Dear colleague,

How does a Millikan oil drop at reduced pressure respond when one condition is changed? I first derive its friction and its noise from the same molecular collisions. I then predict its fall speed and its diffusion for seven changes, first by reasoning and then in numbers.

\section*{Premises}

The drop is a rigid, non-rotating, non-evaporating sphere of radius $a$, density $\rho$, mass $M=4\pi a^3\rho/3$, area $A=4\pi a^2$ and uniform surface temperature $T_s$. The gas is ideal, uniform and at rest, with molecular mass $m$, number density $n$, temperature $T$ and pressure $p=nkT$, where $k$ is Boltzmann's constant. I take the mean free path $\lambda\gg a$, with arriving molecules independent and Maxwellian. I also take $M\gg m$, and work to first order in the drop's velocity $\mathbf V$, with $V\ll s=\sqrt{kT/m}$.

A fraction $\sigma$ of the molecules is re-emitted at once, diffusely and with full accommodation: in the drop's frame they leave like molecules effusing from a gas at temperature $T_s$. The rest reflect specularly. I write $\theta=T_s/T$.

\section*{Friction}

Take a surface element with outward normal $\mathbf e$, and let $U=\mathbf V\cdot\mathbf e$. In the drop's frame the inward normal velocity $u$ of the gas molecules has a Gaussian density $f(u)$ with mean $U$ and variance $s^2$. The incoming fluxes of molecules and of normal momentum are
\begin{equation}
J=n\int_0^\infty u f\,du=\Gamma+\frac{nU}{2},\qquad
P=nm\int_0^\infty u^2 f\,du=\frac p2+2m\Gamma U,
\end{equation}
where $\Gamma=ns/\sqrt{2\pi}$. The incoming flux of tangential momentum is $-m\Gamma(\mathbf V-U\mathbf e)$. Over the sphere, $\mathbf e$ averages to zero and $U\mathbf e$ to $\mathbf V/3$.

Specular reflection transfers no tangential momentum and gives a force $-2P\mathbf e$ per unit area. Its surface integral is $-\zeta_0\mathbf V$, with
\begin{equation}
\zeta_0=\frac43\,m\Gamma A=\frac83\,a^2n\sqrt{2\pi mkT}.
\label{eq:specular}
\end{equation}

In diffuse scattering the arriving normal and tangential momenta each contribute $-\frac23m\Gamma A\mathbf V$, which sums to $-\zeta_0\mathbf V$ again. The molecules then leave with mean normal speed $s\sqrt{\pi\theta/2}$. The front receives more of them and so emits more, and the term $nU/2$ in $J$ gives a recoil force $-\frac16 nmAs\sqrt{\pi\theta/2}\,\mathbf V=-\frac\pi8\sqrt\theta\,\zeta_0\mathbf V$. Weighting the two kinds of collision gives the friction coefficient
\begin{equation}
\zeta=\delta\,\zeta_0,\qquad \delta=1+\frac\pi8\,\sigma\sqrt\theta .
\label{eq:friction}
\end{equation}
For $\sigma=\theta=1$ the factor is $1+\pi/8$.

\section*{Noise}

Let $2D_pt$ be the variance of one component of the momentum delivered in time $t$ to a drop at rest. Independent kicks $\mathbf q$ arrive at the rate $\Gamma A$ and are isotropic over the whole sphere, so $D_p=\Gamma A\langle q^2\rangle/6$.

Weighted by their flux, arriving molecules have $\langle u\rangle=s\sqrt{\pi/2}$, $\langle u^2\rangle=2s^2$ and a mean square tangential velocity $2s^2$. Diffusely emitted molecules have the same moments with $s$ replaced by $s\sqrt\theta$, independently of how they arrived. A specular kick has magnitude $2mu$, so $\langle q^2\rangle=8m^2s^2$. In a diffuse kick the two normal speeds add and the tangential cross term averages to zero, so $\langle q^2\rangle=m^2s^2(4+4\theta+\pi\sqrt\theta)$. Together,
\begin{equation}
D_p=\zeta_0kT\left[\delta+\frac\sigma2(\theta-1)\right].
\label{eq:noise}
\end{equation}
At $T_s=T$ this is the Einstein relation $D_p=\zeta kT$, for every $\sigma$.

\section*{What you observe}

With the electric field off and gravitational acceleration $\mathbf g$, the Langevin equation is
\begin{equation}
M\dot{\mathbf V}=-\zeta\mathbf V+M\mathbf g+\boldsymbol\xi,\qquad
\langle\xi_i(t)\xi_j(t')\rangle=2D_p\,\delta_{ij}\,\delta(t-t'),
\end{equation}
where $\boldsymbol\xi$ has zero mean and the deltas in the correlation are Kronecker's and Dirac's. The mean velocity relaxes in the time $\tau=M/\zeta$ to the fall speed $v$. Each component fluctuates with variance $D_p/(M\zeta)$, which I write as $kT_{\rm eff}/M$. The diffusion coefficient $D$ of the position is this variance times $\tau$. Hence
\begin{equation}
v=\frac{Mg}{\zeta},\qquad D=\frac{D_p}{\zeta^2},\qquad
\ell\equiv\frac Dv=\frac{kT_{\rm eff}}{Mg},\qquad
T_{\rm eff}=T+\frac{\sigma(T_s-T)}{2\delta}.
\label{eq:observables}
\end{equation}

My reference is a model drop with assumed values $a$ = 0.5 $\mu$m, $\rho$ = 900 kg/m$^3$ and $\sigma$ = 1. The conditions are $m$ = 28 amu, $p$ = 400 Pa, $T_s=T$ = 300 K and $g$ = 9.8 m/s$^2$. An assumed hard-sphere molecular diameter $d$ = 0.4 nm gives $\lambda=1/(\sqrt2\,\pi d^2n)$ = 14.6 $\mu$m. For this model $\zeta$ = 3.12 ng/s, $\tau$ = 0.151 ms, $v$ = 1.48 mm/s, $D$ = 1.33 $\mu$m$^2$/ms and $\ell$ = 0.897 $\mu$m.

\section*{Seven changes, by reasoning}

Equations (\ref{eq:specular}) and (\ref{eq:friction}) say that friction is the collision rate $\Gamma A$ times $\frac43\delta m$. Each change starts from the reference, with $a$, $\rho$, $\sigma$ and $d$ fixed unless named. The first six keep $T_s=T$, so that $D=kT/\zeta$.

\begin{enumerate}
\item \emph{Halve the pressure.} Half as many molecules strike, each as before. The friction halves, so $v$ and $D$ double.

\item \emph{Use a lighter gas}, $m'$ = 2 amu, at the same $p$ and $T$. The collision rate rises as $m^{-1/2}$, but the mean momentum lost per collision falls in proportion to $m$. Thus $\zeta\propto\sqrt m$, and $v$ and $D$ both grow by $\sqrt{m/m'}$.

\item \emph{Warm gas and drop to 360 K at fixed pressure.} Molecular speeds rise as $T^{1/2}$, but the density falls as $1/T$. Thus $\zeta\propto T^{-1/2}$: the drop falls faster, $v\propto T^{1/2}$, and $D\propto T^{3/2}$.

\item \emph{Warm both equally in a sealed chamber.} Now $n$ is fixed, so $\zeta\propto T^{1/2}$ and the response of $v$ changes sign. The drop falls more slowly, yet diffuses faster, with $D\propto T^{1/2}$.

\item \emph{Double the radius.} The friction grows fourfold with the area and the weight eightfold with the volume. So $v$ doubles and $D$ drops to a quarter.

\item \emph{Make the surface specular}, $\sigma=0$. The factor $\delta$ falls to 1, so $v$ and $D$ both grow by $1+\pi/8$.

\item \emph{Heat the drop alone to 360 K.} The arriving molecules are unchanged, but the recoil is stronger, so $\zeta$ rises and the fall slows. The noise rises too, and the two effects compete in $D=D_p/\zeta^2$. Differentiating equations (\ref{eq:friction}) and (\ref{eq:noise}) at $\sigma=\theta=1$ gives
\begin{equation}
\frac{d\ln\zeta}{d\theta}=\frac{\pi}{16+2\pi},\qquad
\frac{d\ln D_p}{d\theta}=\frac{8+\pi}{16+2\pi},\qquad
\frac{d\ln D}{d\theta}=\frac{8-\pi}{16+2\pi}>0 .
\end{equation}
The noise wins. To first order in $\theta-1$, $\zeta$ rises by 2.8\% and $D$ by 4.4\%.
\end{enumerate}

\section*{The same changes, by calculation}

Equations (\ref{eq:friction}), (\ref{eq:noise}) and (\ref{eq:observables}) give the following ratios of new to reference values for the model. In every row $\lambda/a$ is at least 14.6, $M/m>10^9$ and $v/s<10^{-4}$, in keeping with the premises.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\zeta$ & $v$ & $D$ & $\ell$ \\
\hline
1. Half the pressure & 0.500 & 2.000 & 2.000 & 1.000 \\
2. Lighter gas & 0.267 & 3.742 & 3.742 & 1.000 \\
3. Warmer, fixed $p$ & 0.913 & 1.095 & 1.315 & 1.200 \\
4. Warmer, fixed $n$ & 1.095 & 0.913 & 1.095 & 1.200 \\
5. Double radius & 4.000 & 2.000 & 0.250 & 0.125 \\
6. Specular surface & 0.718 & 1.393 & 1.393 & 1.000 \\
7. Hot drop & 1.027 & 0.974 & 1.042 & 1.070 \\
\hline
\end{tabular}
\end{center}

The last column gives you a test of the Einstein relation. Pressure, molecular mass and surface law (rows 1, 2 and 6) change $v$ and $D$ by the same factor and leave $\ell$ fixed. If a field $E$ balances the weight of a drop with charge of magnitude $Q$, then $QE=Mg$, and at $T_s=T$ you obtain $Q=kT/(\ell E)$ without knowing $a$, $\rho$, $p$, $m$ or $\sigma$.

In row 7 the drop is out of equilibrium with the gas, and $T_{\rm eff}$ = 321 K. The same formula, used with the gas temperature, then returns $QT/T_{\rm eff}$, a charge too low by 6.5\%.

The surface temperature $T_s$ varies in the plot while the gas stays at 300 K and 400 Pa, with $\sigma$ = 1 and each quantity divided by its reference value. The noise $D_p$ grows faster than $\zeta^2$, so a hotter drop diffuses faster although it falls more slowly. The curve for $\ell$ equals $T_{\rm eff}/T$, so the charge you infer is too low for a drop hotter than the gas and too high for a colder one.

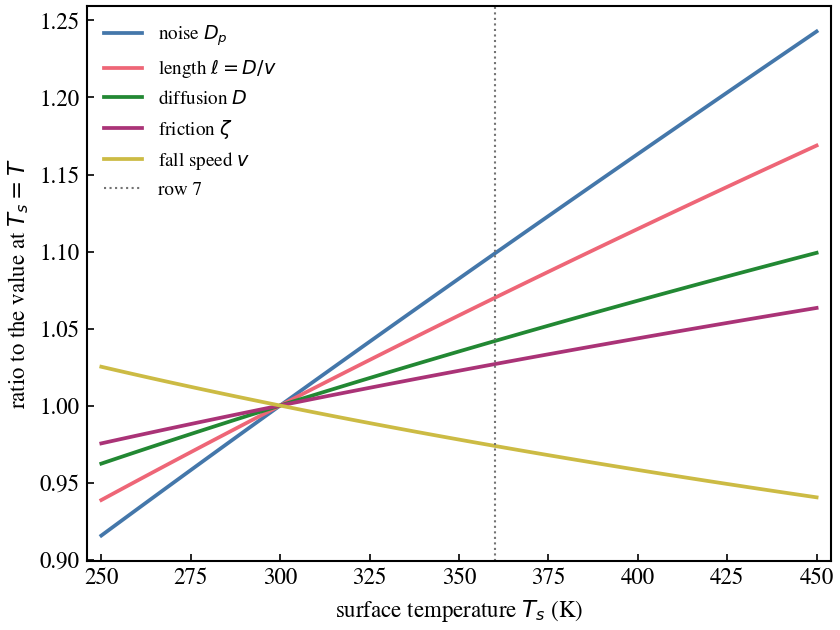

With best regards